\section*{Reading a Mg solute's difference potential from its wind force}

A Mg atom on an Al site scatters conduction electrons through the difference potential $\Delta V(\mathbf r)=V_{\mathrm{Mg}}(\mathbf r)-V_{\mathrm{Al}}(\mathbf r)$. Drifting electrons thereby pass momentum to the solute. Your task is to run this backwards: from a force and a collision width, find the strength and range of $\Delta V$.

\subsection*{The data and the model}

The following values were made for this exercise. They stand for the output of a golden-rule calculation with random sampling of the collisions, and are rounded accordingly. The errors are independent standard deviations.

\begin{itemize}
\item Wind force on one solute: $F=104\pm 2$ eV/cm, at current density $j=20000$ A/mm$^2$.
\item Collision width: $w=\hbar\Gamma=10.2\pm 0.2$ meV, at solute density $n_i=0.6$ nm$^{-3}$. Here $\Gamma$ is the total rate at which an electron at the Fermi surface is scattered out of its state.
\end{itemize}

The host is a free-electron model with the free-electron mass $m$ and an assumed Fermi wavenumber $k_F=17.5$ nm$^{-1}$. Scattering is elastic and independent of spin, solutes act independently, and the electron gas is degenerate. The potential is local and spherical, with the assumed shape
\begin{equation}
\Delta V(r)=\frac{V_0}{(2\pi)^{3/2}a^3}\,e^{-r^2/2a^2},\qquad
V(q)=\int \Delta V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=V_0\,e^{-a^2q^2/2}.
\end{equation}
Thus $V(q)$ is an energy times a volume. The unknowns are $|V_0|$ and $a$. The symbol $e$ in electrical formulas is the positive elementary charge, $j$ is a magnitude, and $F$ is positive along the electron drift. The direct force of the electric field on the ion is not part of $F$.

\subsection*{Step 1: from collisions to a force}

\textbf{Predict.} An electron of momentum $\hbar\mathbf k$ is deflected by an angle $\theta$. After averaging over the azimuth, how much momentum stays with the solute?

\textbf{Answer.} The amount is $\hbar\mathbf k(1-\cos\theta)$. The golden rule, divided by the incident flux, gives the Born cross-section
\begin{equation}
\frac{d\sigma}{d\Omega}=\left(\frac{m}{2\pi\hbar^2}\right)^2|V(q)|^2,\qquad q=2k\sin\frac{\theta}{2}.
\end{equation}
Weighting it with $1-\cos\theta$ defines the transport cross-section $\sigma_{\mathrm{tr}}(k)$. The force is then
\begin{equation}
\mathbf F=2\int\frac{d^3k}{(2\pi)^3}\,f(\mathbf k)\,\hbar\mathbf k\,\frac{\hbar k}{m}\,\sigma_{\mathrm{tr}}(k).
\end{equation}
The factor 2 counts spin. Pauli blocking would add a term with $f(\mathbf k)f(\mathbf k')(\mathbf k-\mathbf k')$. It changes sign when $\mathbf k$ and $\mathbf k'$ are exchanged, while the golden-rule rate does not, so its sum vanishes.

Let the current shift the Fermi sphere by $m\mathbf v_d/\hbar$. To first order in the drift velocity,
\begin{equation}
f(\mathbf k)=f_0(k)+\hbar\mathbf k\cdot\mathbf v_d\,\delta(E-E_F).
\end{equation}
The part $f_0$ gives no net force. In the other part the angular average of $k_z^2$ is $k^2/3$, and the density of states for both spins is $mk_F/(\pi^2\hbar^2)$. With $n=k_F^3/(3\pi^2)$ and $v_F=\hbar k_F/m$ this yields
\begin{equation}
F=n\,m\,v_d\,v_F\,\sigma_{\mathrm{tr}}(k_F).
\end{equation}

\subsection*{Step 2: from angles to wavenumbers}

\textbf{Predict.} Which power of $q$ will weight $|V(q)|^2$ in the force?

\textbf{Answer.} On the Fermi surface $1-\cos\theta=q^2/(2k_F^2)$ and $\sin\theta\,d\theta=q\,dq/k_F^2$. One factor $q$ comes from the solid angle and two come from the momentum loss, so the weight is $q^3$:
\begin{equation}
\sigma_{\mathrm{tr}}=\frac{m^2}{4\pi\hbar^4k_F^4}\int_0^{2k_F}q^3|V(q)|^2\,dq .
\end{equation}
Inserting this in the force cancels every power of $k_F$ outside the integral:
\begin{equation}
\boxed{F=\frac{m^2v_d}{12\pi^3\hbar^3}\int_0^{2k_F}q^3|V(q)|^2\,dq}
\end{equation}

The collision width counts each collision once, without the momentum weight:
\begin{equation}
w=\hbar n_i v_F\sigma_{\mathrm{tot}},\qquad
\sigma_{\mathrm{tot}}=\frac{m^2}{2\pi\hbar^4k_F^2}\int_0^{2k_F}q\,|V(q)|^2\,dq .
\end{equation}

\subsection*{Step 3: isolate the range}

Two data and two unknowns are available. \textbf{Predict.} Which combination of the data is free of $V_0$?

\textbf{Answer.} The ratio is, because both cross-sections are proportional to $V_0^2$. Set $s=q^2/(4k_F^2)$ and $x=4k_F^2a^2$. Then $|V|^2=V_0^2e^{-xs}$, and half the ratio of the cross-sections is a mean value of $s$:
\begin{equation}
r\equiv\frac{\sigma_{\mathrm{tr}}}{2\sigma_{\mathrm{tot}}}
=\frac{\int_0^1 s\,e^{-xs}ds}{\int_0^1 e^{-xs}ds}
=\frac1x-\frac1{e^x-1}\equiv R(x).
\end{equation}
Differentiating the mean gives minus the variance of $s$,
\begin{equation}
R'(x)=-D(x),\qquad D(x)=\frac1{x^2}-\frac{e^x}{(e^x-1)^2}>0 .
\end{equation}
Hence $R$ falls steadily from $1/2$ at $x\to0$ to $0$ at $x\to\infty$, and each $r$ between these limits belongs to one $x$.

Now express $r$ through the data. Since $j=nev_d$, the force reads $F=j\hbar k_F\sigma_{\mathrm{tr}}/e$, so
\begin{equation}
\sigma_{\mathrm{tr}}=\frac{eF}{j\hbar k_F},\qquad
\sigma_{\mathrm{tot}}=\frac{m\,w}{\hbar^2k_Fn_i},\qquad
r=\frac{e\hbar n_iF}{2mj\,w}.
\end{equation}
The Fermi wavenumber has dropped out of $r$. The drift speed is $v_d=0.690$ m/s, and the cross-sections are $\sigma_{\mathrm{tr}}=0.00723$ nm$^2$ and $\sigma_{\mathrm{tot}}=0.0127$ nm$^2$. They give $r=0.284$, which lies in the permitted interval. Solving $R(x)=r$ numerically gives $x=2.95$, and therefore
\begin{equation}
a=\frac{\sqrt x}{2k_F}=0.0491\ \mathrm{nm}.
\end{equation}

\subsection*{Step 4: recover the strength}

With $x$ known, the total cross-section becomes
\begin{equation}
\sigma_{\mathrm{tot}}=\frac{m^2V_0^2}{\pi\hbar^4}\,\frac{1-e^{-x}}{x},
\qquad
|V_0|=\frac{\hbar^2}{m}\sqrt{\frac{\pi x\,\sigma_{\mathrm{tot}}}{1-e^{-x}}}
=26.9\ \mathrm{meV\,nm^3}.
\end{equation}

\textbf{Predict.} Can these data tell whether Mg repels or attracts electrons relative to Al?

\textbf{Answer.} No. Both integrals contain $|V(q)|^2$, so $V_0$ and $-V_0$ give the same $F$ and the same $w$.

\textbf{Is the potential weak?} Compare the Born amplitude $-mV(q)/(2\pi\hbar^2)$ with the partial-wave series for small phases. Its s-wave part gives a phase of magnitude
\begin{equation}
|\eta_0|=\frac{mk_F|V_0|}{\pi\hbar^2}\,\frac{1-e^{-x/2}}{x}=0.514\ \mathrm{rad}.
\end{equation}
The s-wave cross-section contains $\sin^2\eta_0$, which the Born formula replaces by $\eta_0^2$. At this phase $\sin^2\eta_0$ is 8.5\% below $\eta_0^2$. The inferred $V_0$ and $a$ thus belong to the golden-rule description that produced the data.

\subsection*{Step 5: carry the errors through}

Write $\delta_F$ and $\delta_w$ for the relative deviations of $F$ and $w$. To first order, $r$ changes by the relative amount $\delta_F-\delta_w$.

\textbf{Predict.} If the force was overestimated, does the inferred range come out too large or too small?

\textbf{Answer.} Too small: $r$ is then too large, and $R$ is a falling function. Define
\begin{equation}
\alpha=\frac{r}{xD(x)}=1.70,\qquad \beta=xr\alpha=\frac{r^2}{D(x)}=1.42.
\end{equation}
From $dr=-D\,dx$ and $a\propto\sqrt x$,
\begin{equation}
\frac{\delta a}{a}=\frac{\alpha}{2}(\delta_w-\delta_F).
\end{equation}
For the strength, use
\begin{equation}
\frac{d}{d\ln x}\ln\frac{x}{1-e^{-x}}=1-\frac{x}{e^x-1}=xR(x)=xr .
\end{equation}
The square root in $|V_0|$ halves the relative changes, so
\begin{equation}
\frac{\delta|V_0|}{|V_0|}=\frac12\left[(1+\beta)\,\delta_w-\beta\,\delta_F\right].
\end{equation}

Let $u_F$ and $u_w$ be the relative standard deviations, here 1.9\% and 2.0\%. Independent errors add in quadrature:
\begin{equation}
u_a=\frac{\alpha}{2}\sqrt{u_F^2+u_w^2},\qquad
u_V=\frac12\sqrt{(1+\beta)^2u_w^2+\beta^2u_F^2}.
\end{equation}
The results, at the assumed $k_F$, are
\begin{equation}
a=0.0491\pm 0.0011\ \mathrm{nm},\qquad
|V_0|=26.9\pm 0.7\ \mathrm{meV\,nm^3}.
\end{equation}
A different choice of $k_F$ leaves $x$ unchanged and rescales $a$ as $k_F^{-1}$ and $|V_0|$ as $k_F^{-1/2}$.

\subsection*{Step 6: find what the data fix best against force errors}

The two results share their errors. Both rise with $w$ and fall with $F$, and their correlation coefficient is
\begin{equation}
\rho=\frac{\alpha\left[(1+\beta)u_w^2+\beta u_F^2\right]}{4u_au_V}=0.968.
\end{equation}

\textbf{Predict.} Is there a wavenumber at which an error in $F$ leaves the inferred $|V(q)|$ unchanged to first order?

\textbf{Answer.} At fixed $q$, $\ln|V(q)|=\ln|V_0|-a^2q^2/2$, hence
\begin{equation}
\frac{\delta|V(q)|}{|V(q)|}=\frac12\left[(1+\beta-\alpha a^2q^2)\,\delta_w-(\beta-\alpha a^2q^2)\,\delta_F\right].
\end{equation}
The coefficient of $\delta_F$ vanishes when $a^2q^2=\beta/\alpha=xr$, that is, at
\begin{equation}
q_*=2k_F\sqrt r=18.6\ \mathrm{nm^{-1}},\qquad
\frac{\delta|V(q_*)|}{|V(q_*)|}=\frac{\delta_w}{2}.
\end{equation}
There the model gives
\begin{equation}
|V(q_*)|=|V_0|e^{-xr/2}=17.71\pm 0.17\ \mathrm{meV\,nm^3}.
\end{equation}
Its relative error is smaller than that of $|V_0|$, because the shared errors of strength and range compensate at $q_*$.

The three curves of $|V(q)|$ nearly meet at $q_*$, while a larger force gives a lower curve well below this wavenumber and a higher one well above it. They show the potentials inferred from $F=84$, $104$ and $124$ eV/cm, a spread much wider than the error of $F$, with $w=10.2$ meV, $n_i=0.6$ nm$^{-3}$, $j=20000$ A/mm$^2$ and $k_F=17.5$ nm$^{-1}$ held fixed.

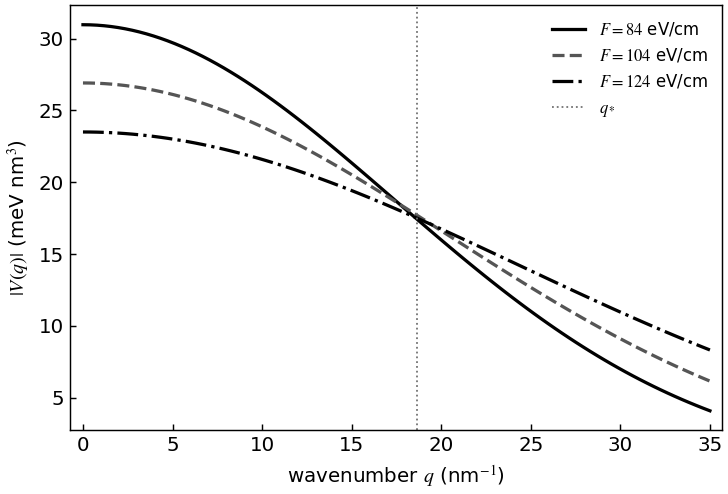

